# How far does the threshold fall between program verify and read in a charge-trap cell?

**Question**

I model one cell of a vertical charge-trap string. After the last program pulse, electrons sit in traps that are spread evenly in energy, and each trap releases its electron thermally at its own first-order rate. Every single level then decays exponentially, but the levels have very different time constants.

What is the law for the threshold voltage as a whole? In particular, how far does it fall between a verify at 1 ms and a read at 1 hour, both counted from the end of the last pulse? And what exactly do I gain if I delay the verify? I would like to see every step, including which capacitance enters.

---

**Answer**

The exponentials add up to a logarithm. Between the delays $t_1$ and $t_2$ the threshold falls by

$$
V_T(t_1)-V_T(t_2)=\frac{q\,g\,kT}{C}\,\ln\frac{t_2}{t_1},
$$

where $q>0$ is the elementary charge, $g$ the number of traps per unit area and unit energy, and $C$ the capacitance per unit area between the gate and the trapped sheet. The derivation below also gives the condition on the trap energies and a bound on the error for a trap band of finite width.

## Premises

1. **Geometry.** The cell is a cylinder, uniform along its axis. From the inside outwards it has a channel, a tunnel dielectric, a thin sheet of trapped electrons at radius $r_s$, a blocking dielectric of permittivity $\varepsilon$, and a gate whose inner surface is at radius $r_g$. Areal densities refer to the area of the sheet.
2. **Threshold.** $V_T$ is the gate voltage that produces one fixed state of the channel, with a fixed surface potential and a fixed charge. Apart from the trapped sheet, no charge in the dielectrics changes.
3. **Traps.** A trap of depth $E$ lies an energy $E$ below the band edge into which it releases its electron. The density $g$ is constant for $E_a<E<E_b$, and all these traps are filled at $t=0$, the end of the last program pulse. A further density $N_d$ of electrons sits in deeper traps and stays there until the read.
4. **Release.** An electron at depth $E$ escapes with probability per unit time
$$
e(E)=\nu\,e^{-E/kT}.
$$
The attempt rate $\nu$, the temperature $T$ and the depth $E$ do not change with time, nor does $\nu$ depend on $E$.
5. **No recapture.** A released electron goes at once to the channel or the gate. It is not trapped again, and none moves along the string to a neighbouring cell.
6. **Harmless sensing.** The verify and the read leave the trapped charge as it is.

## Step 1: from trapped electrons to threshold voltage

Let $N$ be the total number of trapped electrons per unit area of the sheet. Let $\Lambda$ be the charge per unit length enclosed by a cylinder just inside the sheet. By premise 2, $\Lambda$ is the same at every threshold measurement.

The sheet carries the charge $-2\pi r_s qN$ per unit length. Gauss's law therefore gives the outward field in the blocking dielectric, $r_s<r<r_g$:

$$
\mathcal E(r)=\frac{\Lambda-2\pi r_s qN}{2\pi\varepsilon r}.
$$

The potential $\phi$ at the gate surface relative to the sheet is minus the integral of this field:

$$
\phi(r_g)-\phi(r_s)=-\int_{r_s}^{r_g}\mathcal E\,dr
=\left(\frac{q N r_s}{\varepsilon}-\frac{\Lambda}{2\pi\varepsilon}\right)\ln\frac{r_g}{r_s}.
$$

The potential drop between channel and sheet depends on $\Lambda$ and on the fixed charges, but not on $N$. The work-function difference between gate and channel is a constant too. Collecting all terms without $N$ in a constant $V_0$ leaves

$$
V_T=V_0+\frac{qN}{C},\qquad
C=\frac{\varepsilon}{r_s\ln(r_g/r_s)}.
$$

This $C$ is the capacitance between sheet and gate, divided by the area of the sheet. The tunnel dielectric does not enter it, because the field there is fixed by the channel state. For a blocking thickness $d=r_g-r_s$ much smaller than $r_s$, the product $r_s\ln(1+d/r_s)$ tends to $d$, and $C$ tends to the planar value $\varepsilon/d$.

Trapped electrons raise the threshold, so their loss lowers it:

$$
V_T(t_1)-V_T(t_2)=\frac{q}{C}\,\bigl[N(t_1)-N(t_2)\bigr].
$$

The task is now to count the electrons lost between the two delays.

## Step 2: one energy level

Let $f(E,t)$ be the probability that a trap of depth $E$ is still filled. Without recapture, release is the only process that changes it:

$$
\frac{\partial f}{\partial t}=-e(E)\,f,\qquad f(E,0)=1.
$$

The solution is

$$
f(E,t)=e^{-e(E)\,t}.
$$

The total trapped density is the sum over the band plus the fixed deep part:

$$
N(t)=N_d+g\int_{E_a}^{E_b}e^{-e(E)t}\,dE.
$$

## Step 3: the release rate of the whole band

Differentiating under the integral is allowed, since the integrand is smooth and the energy range finite. The number of electrons released per unit area and time is

$$
-\frac{dN}{dt}=g\int_{E_a}^{E_b}e(E)\,e^{-e(E)t}\,dE.
$$

Now replace the energy by the dimensionless variable

$$
u=e(E)\,t=\nu t\,e^{-E/kT}.
$$

At fixed $t$, this gives $du=-(u/kT)\,dE$, or $dE=-kT\,du/u$. The rate itself is $e(E)=u/t$. The factor $u$ from the rate cancels the $1/u$ from the energy element, and the minus sign exchanges the limits:

$$
-\frac{dN}{dt}=\frac{g\,kT}{t}\int_{u_b(t)}^{u_a(t)}e^{-u}\,du
=\frac{g\,kT}{t}\left[e^{-u_b(t)}-e^{-u_a(t)}\right],
$$

with

$$
u_a(t)=\nu t\,e^{-E_a/kT},\qquad u_b(t)=\nu t\,e^{-E_b/kT}.
$$

No approximation has been made so far. The two exponentials describe the edges of the trap band.

Suppose that the shallowest traps have had ample time to empty, $u_a\gg1$, while the deepest have hardly begun, $u_b\ll1$. Then the bracket tends to 1, and

$$
-\frac{dN}{dt}=\frac{g\,kT}{t}.
$$

The attempt rate has dropped out. Changing $\nu$ changes which traps are emptying at a given time, but in a uniform band those traps are as numerous as any others.

## Step 4: the loss between two delays

Integrating the release rate from $t_1$ to $t_2$ gives

$$
N(t_1)-N(t_2)=g\,kT\int_{t_1}^{t_2}\frac{dt}{t}=g\,kT\,\ln\frac{t_2}{t_1}.
$$

With step 1, this becomes

$$
\boxed{\,V_T(t_1)-V_T(t_2)=S\,\ln\frac{t_2}{t_1},\qquad S=\frac{q\,g\,kT}{C}\,}
$$

Each factor of ten in time costs the same amount, $S\ln 10$. Half of the shift is complete at the geometric mean $\sqrt{t_1t_2}$ of the two delays, because $\ln(\sqrt{t_1t_2}/t_1)=\tfrac12\ln(t_2/t_1)$. This is why the shift appears early on a linear time axis.

## Step 5: what a finite trap band changes

The approximation in step 3 can be bounded. Keeping both exponentials, the loss is

$$
\frac{N(t_1)-N(t_2)}{g\,kT}=\ln\frac{t_2}{t_1}-\delta_b-\delta_a,
$$

where

$$
\delta_b=\int_{t_1}^{t_2}\left(1-e^{-u_b(t)}\right)\frac{dt}{t},\qquad
\delta_a=\int_{t_1}^{t_2}e^{-u_a(t)}\,\frac{dt}{t}.
$$

Both corrections are positive, so the logarithm is an upper bound on the loss.

For the deep edge, use $1-e^{-u}\le u$. Since $u_b$ is proportional to $t$, the ratio $u_b(t)/t$ is constant, and

$$
\delta_b\le\int_{t_1}^{t_2}\frac{u_b(t)}{t}\,dt=u_b(t_2)-u_b(t_1).
$$

For the shallow edge, $dt/t=du/u$. Over the range of integration $1/u\le1/u_a(t_1)$, so

$$
\delta_a=\int_{u_a(t_1)}^{u_a(t_2)}\frac{e^{-u}}{u}\,du
<\frac{e^{-u_a(t_1)}}{u_a(t_1)}.
$$

Together,

$$
0<\delta_a+\delta_b<u_b(t_2)-u_b(t_1)+\frac{e^{-u_a(t_1)}}{u_a(t_1)}.
$$

The logarithmic law thus needs $u_a(t_1)\gg1$ at the first delay and $u_b(t_2)\ll1$ at the last. It cannot be continued to $t_1=0$, where the logarithm diverges. The full expression of step 3 stays finite there: as $t\to0$ the release rate tends to $g\,kT\,[e(E_a)-e(E_b)]$.

## Step 6: the same result as a moving front

At time $t$, the release per unit energy is

$$
g\,e(E)\,e^{-e(E)t}=\frac{g}{t}\,u\,e^{-u}.
$$

The function $u e^{-u}$ has its maximum at $u=1$. The traps that contribute most at time $t$ therefore have the depth

$$
E_d(t)=kT\,\ln(\nu t).
$$

Much shallower traps are already empty, and much deeper ones are still full. Between the two delays this front moves by

$$
E_d(t_2)-E_d(t_1)=kT\,\ln\frac{t_2}{t_1}.
$$

Multiplying by $g$ gives the loss found in step 4. The front is not sharp, but its shape in energy stays the same as it moves through a uniform band, so the count is unaffected by its width.

The front also turns the conditions of step 5 into energies:

$$
u_a(t_1)=e^{[E_d(t_1)-E_a]/kT},\qquad
u_b(t_2)=e^{-[E_b-E_d(t_2)]/kT}.
$$

The front must start several $kT$ above $E_a$ and end several $kT$ below $E_b$.

## Step 7: what a delayed verify gains

Let the verify take place at $t_v$ and the read at $t_r$. The shift seen between them is $S\ln(t_r/t_v)$. Move the verify to a later time $t_v'$, with $t_v<t_v'<t_r$. The logarithm splits:

$$
S\ln\frac{t_r}{t_v}
=\underbrace{S\ln\frac{t_v'}{t_v}}_{\text{now before the verify}}
+\underbrace{S\ln\frac{t_r}{t_v'}}_{\text{still after the verify}}.
$$

The first part no longer separates the verified threshold from the read threshold. The delay has not stopped the release, however. If a cell receives the same pulses in both cases, its threshold at $t_r$ is the same whenever it was verified.

The gain comes from the decision that the verify makes. Compare two cells that are each accepted exactly at the verify level $V^*$, one at $t_v$ and the other at $t_v'$. At the read their thresholds are

$$
V^*-S\ln\frac{t_r}{t_v}
\qquad\text{and}\qquad
V^*-S\ln\frac{t_r}{t_v'}.
$$

The second is higher by $S\ln(t_v'/t_v)$. That cell was above $V^*$ by this amount at the earlier time $t_v$, so it held more charge in the deep traps, by $\Delta N_d=g\,kT\ln(t_v'/t_v)$.

A cell that fails the delayed verify gets another pulse. If this pulse fills the band $E_a<E<E_b$ again, premise 3 holds anew and the time count restarts at its end. The delay must therefore follow the last pulse to have the stated effect.

## Numerical illustration: verify at 1 ms, read at 1 hour

Take a model cell at 300 K with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| sheet radius $r_s$ | 40 nm |
| inner gate radius $r_g$ | 47 nm |
| relative permittivity of the blocking dielectric | 3.9 |
| trap density $g$ | 2 × 10¹² cm⁻² eV⁻¹ |
| attempt rate $\nu$ | 10¹³ s⁻¹ |
| shallow edge $E_a$ | 0.5 eV |
| deep edge $E_b$ | 1.5 eV |

**Capacitance.** The cylindrical formula gives $C=$ 0.535 µF/cm².

**Slope.** The thermal energy is $kT=$ 25.9 meV. Hence $S=qgkT/C=$ 15.5 mV, or 35.6 mV per factor of ten in time.

**Validity.** The front moves from $E_d(t_v)=$ 0.595 eV to $E_d(t_r)=$ 0.986 eV, which lies inside the assumed band. The edge parameters are $u_a(t_v)=$ 39.8 and $u_b(t_r)=$ 2.28 × 10⁻⁹. By step 5, the edges reduce the logarithm by less than 2.28 × 10⁻⁹.

**Shift.** With $t_r=$ 3600 s, the logarithm is $\ln(t_r/t_v)=$ 15.1. The sheet loses 7.81 × 10¹¹ electrons per cm², and the threshold falls by

$$
V_T(t_v)-V_T(t_r)=S\ln\frac{t_r}{t_v},
$$

which is **234 mV**.

**Delayed verify.** If the verify waits until 100 ms after the last pulse, 71.3 mV of this shift precedes it. The shift from verify to read is then 162 mV. These voltages belong to the model cell and scale in proportion to its assumed trap density.

The step from empty to filled traps keeps its shape and moves to greater depth as time passes. The curves show the filled fraction $f(E,t)$ across the assumed band at the early verify, the delayed verify and the read, for $T=$ 300 K and $\nu=$ 10¹³ s⁻¹. The area between two curves, multiplied by $g$, is the number of electrons lost per unit area between those delays.

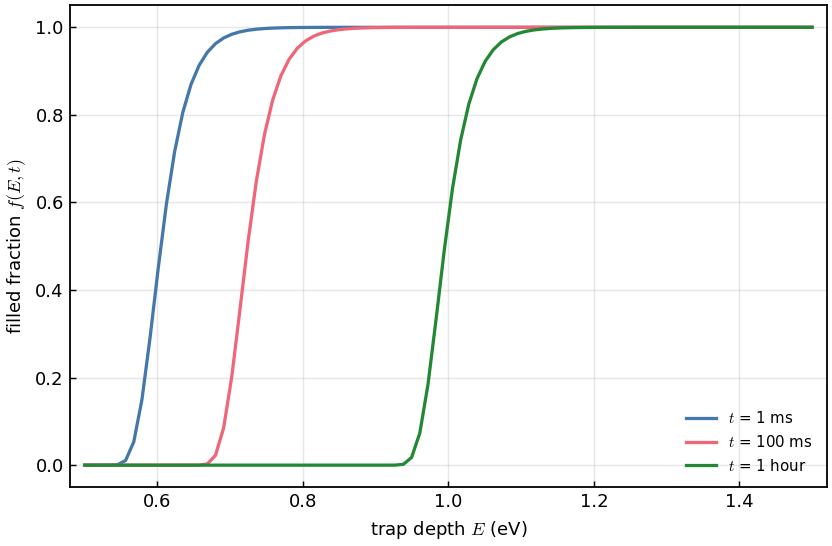

